Built-in field of a retrograde boron well in silicon at 77 K: can I use the doping gradient directly?

I am working on a model of a boron well in silicon at T = 77 K. Depth x is counted from the surface into the wafer. The boron concentration is a buried Gaussian,

N(x) = Np exp[−(x − Rp)²/(2σ²)],

with Np = 2 × 10¹⁷ cm⁻³, Rp = 300 nm and σ = 100 nm. My other data are:

• relative permittivity εr = 11.7 (compiled value, Ioffe Institute, listed for 300 K; I assume that it also holds at 77 K)
• effective density of states of the valence band at 77 K: NV = 2.5 × 10¹⁸ cm⁻³ (assumed)
• acceptor ionization energy: EA = 45 meV, the same at all concentrations (assumed)
• acceptor degeneracy factor: g = 4 (assumed)

The well is in thermal equilibrium. Electrons and donors can be left out, and the space-charge layers of the surface and of the well junction lie outside the stretch between x = 200 nm and the peak.

For full ionization I know E = (kT/q) d ln N/dx, but I doubt that all the boron is ionized here. So:

(a) What are the hole density and the built-in field at x = 200 nm?
(b) What is the potential difference between that depth and the peak?
(c) Is the well quasi-neutral at both depths, with a net charge density below 3 % of that of the holes?

ANSWER

Your doubt is justified. The field follows the gradient of the hole density, and with partial ionization this differs from the gradient of the boron concentration. Below, q is the positive elementary charge, φ the electrostatic potential, E = −dφ/dx, and ε = εr ε0.

Step 1. Field and charge from the hole density

In equilibrium the Fermi level is flat, so nondegenerate holes obey p ∝ exp(−qφ/kT). Taking the logarithm and differentiating gives

E = (kT/q) d ln p/dx.

Let N⁻ be the density of ionized acceptors. Poisson's equation, dE/dx = (q/ε)(p − N⁻), then becomes

p − N⁻ = (εkT/q²) d² ln p/dx².   (1)

Step 2. The neutral hole density

The occupation statistics of the acceptor level give

N⁻ = N/(1 + p/p1), with p1 = (NV/g) exp(−EA/kT).

Setting p = N⁻ gives p0(1 + p0/p1) = N, whose positive root is

p0 = (p1/2)[√(1 + 4N/p1) − 1].   (2)

Take the logarithm of p0(1 + p0/p1) = N and differentiate:

d ln N/d ln p0 = 1 + p0/(p0 + p1) ≡ s.

The number s lies between 1 (full ionization, p0 ≪ p1) and 2 (strong freeze-out, p0 ≫ p1). With G = d ln N/dx, the quasi-neutral field is

E = (kT/q) G/s.   (3)

Step 3. The neutrality criterion

Insert p0 on the right-hand side of (1) and divide by p0. To leading order, the relative charge is

r = (p − N⁻)/p0 = LD² d² ln p0/dx², with LD² = εkT/(q²p0).   (4)

To find the error of p0 itself, write p = p0(1 + δ). A rise of p by the fraction δ lowers N⁻ by the fraction δ p0/(p0 + p1), so p − N⁻ = p0 s δ and

δ = r/s.

The term LD² d²δ/dx² has been dropped. Since δ is of order LD²/σ² and varies over lengths of order σ, that term is of second order in LD²/σ².

Quasi-neutrality therefore requires LD² |d² ln p0/dx²| ≪ 1, where LD contains the hole density and not the boron concentration.

For the curvature, differentiate d ln p0/dx = G/s once more. With t = ds/d ln p0 = p0 p1/(p0 + p1)²,

d² ln p0/dx² = (dG/dx)/s − tG²/s³.   (5)

For your Gaussian, G = (Rp − x)/σ² and dG/dx = −1/σ².

Step 4. Part (a): hole density and field

The thermal voltage is kT/q = 6.64 mV. Then

p1 = (2.5 × 10¹⁸ cm⁻³/4) exp(−45 meV/6.64 meV) = 7.09 × 10¹⁴ cm⁻³.

At x = 200 nm the boron concentration is N = 1.21 × 10¹⁷ cm⁻³, and (2) gives

p0 = 8.93 × 10¹⁵ cm⁻³.

This is 7.36 % of the boron concentration. Next,

s = 1 + p0/(p0 + p1) = 1.93,
G = (300 nm − 200 nm)/(100 nm)² = 1.00 × 10⁵ cm⁻¹,

E = (0.00664 V)(1.00 × 10⁵ cm⁻¹)/1.93 = 344 V/cm.

The sign is positive, so the field points into the wafer. It pushes holes towards the peak and electrons towards the surface.

Step 5. Part (b): potential difference

At the peak N = Np, and (2) gives p0 = 1.16 × 10¹⁶ cm⁻³. This is below one hundredth of NV, which supports the nondegenerate statistics. Integrating E = (kT/q) d ln p0/dx from x = 200 nm to Rp gives

φ(200 nm) − φ(Rp) = (kT/q) ln[p0(Rp)/p0(200 nm)]
= (6.64 mV) ln(1.29) = 1.71 mV.

The peak is at the lower potential, as it must be where holes gather.

Step 6. Part (c): is the well neutral?

At x = 200 nm:

LD = √[εkT/(q²p0)] = 21.9 nm
t = 0.0682
d² ln p0/dx² = −5.29 × 10⁹ cm⁻²
r = LD² d² ln p0/dx² = −2.54 %
δ = r/s = −1.32 %

At the peak G = 0, so (5) reduces to −1/(sσ²):

LD = 19.3 nm
s = 1.94
r = −LD²/(sσ²) = −1.91 %
δ = r/s = −0.984 %

Both values of |r| are below 3 %, so the well is quasi-neutral at both depths to that level. The negative sign means slightly fewer holes than ionized acceptors.

What full ionization would have given

For p1 → ∞ we have s → 1, t → 0 and p0 → N. Equations (3) and (4) become

E = (kT/q) d ln N/dx and (p − N)/N = LD² d² ln N/dx²,

now with N in LD. A Gaussian then has the relative charge −LD²/σ². An exponential profile N ∝ exp(x/L) has d² ln N/dx² = 0, so p = N solves (1) without any residual charge, and the field is uniform, kT/(qL). With partial ionization, (5) leaves the curvature −t/(s³L²), and the exponential profile is no longer strictly neutral.

At x = 200 nm, the full-ionization formulas would give E = 664 V/cm and a relative charge of −0.354 %. In this model they overstate the field by the factor s = 1.93 and understate the relative charge by a factor of 7.18. Freeze-out thus weakens the built-in field and, by lengthening LD, also makes the well less neutral.

The full-ionization field (kT/q)G is compared with the quasi-neutral field (3) for partial ionization, from x = 200 nm to just short of the peak, at T = 77 K with Np = 2 × 10¹⁷ cm⁻³ and σ = 100 nm. Both fall towards zero at the peak, but with partial ionization the field is only a little more than half as strong at every depth shown.

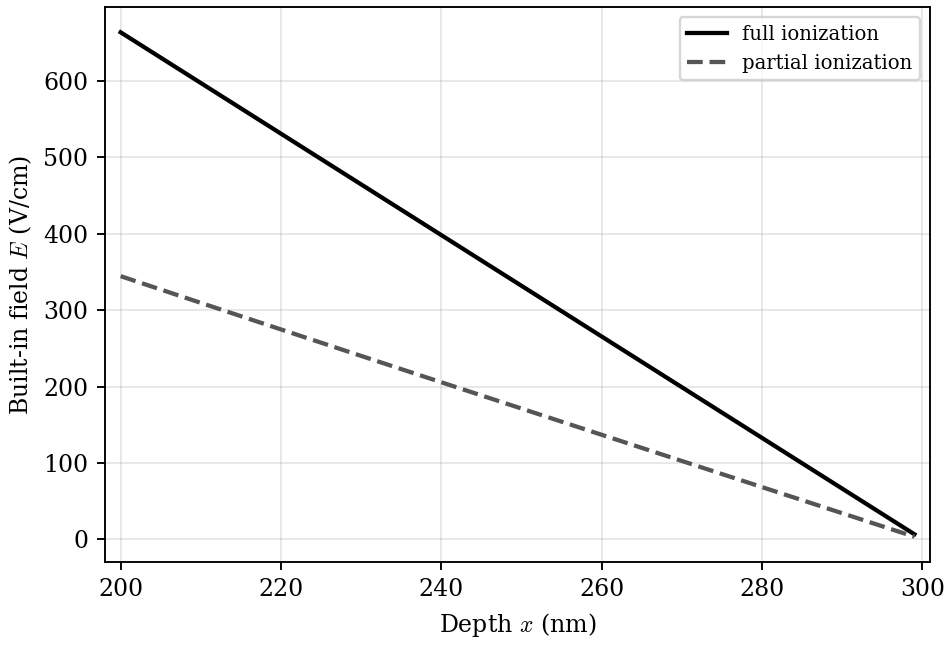

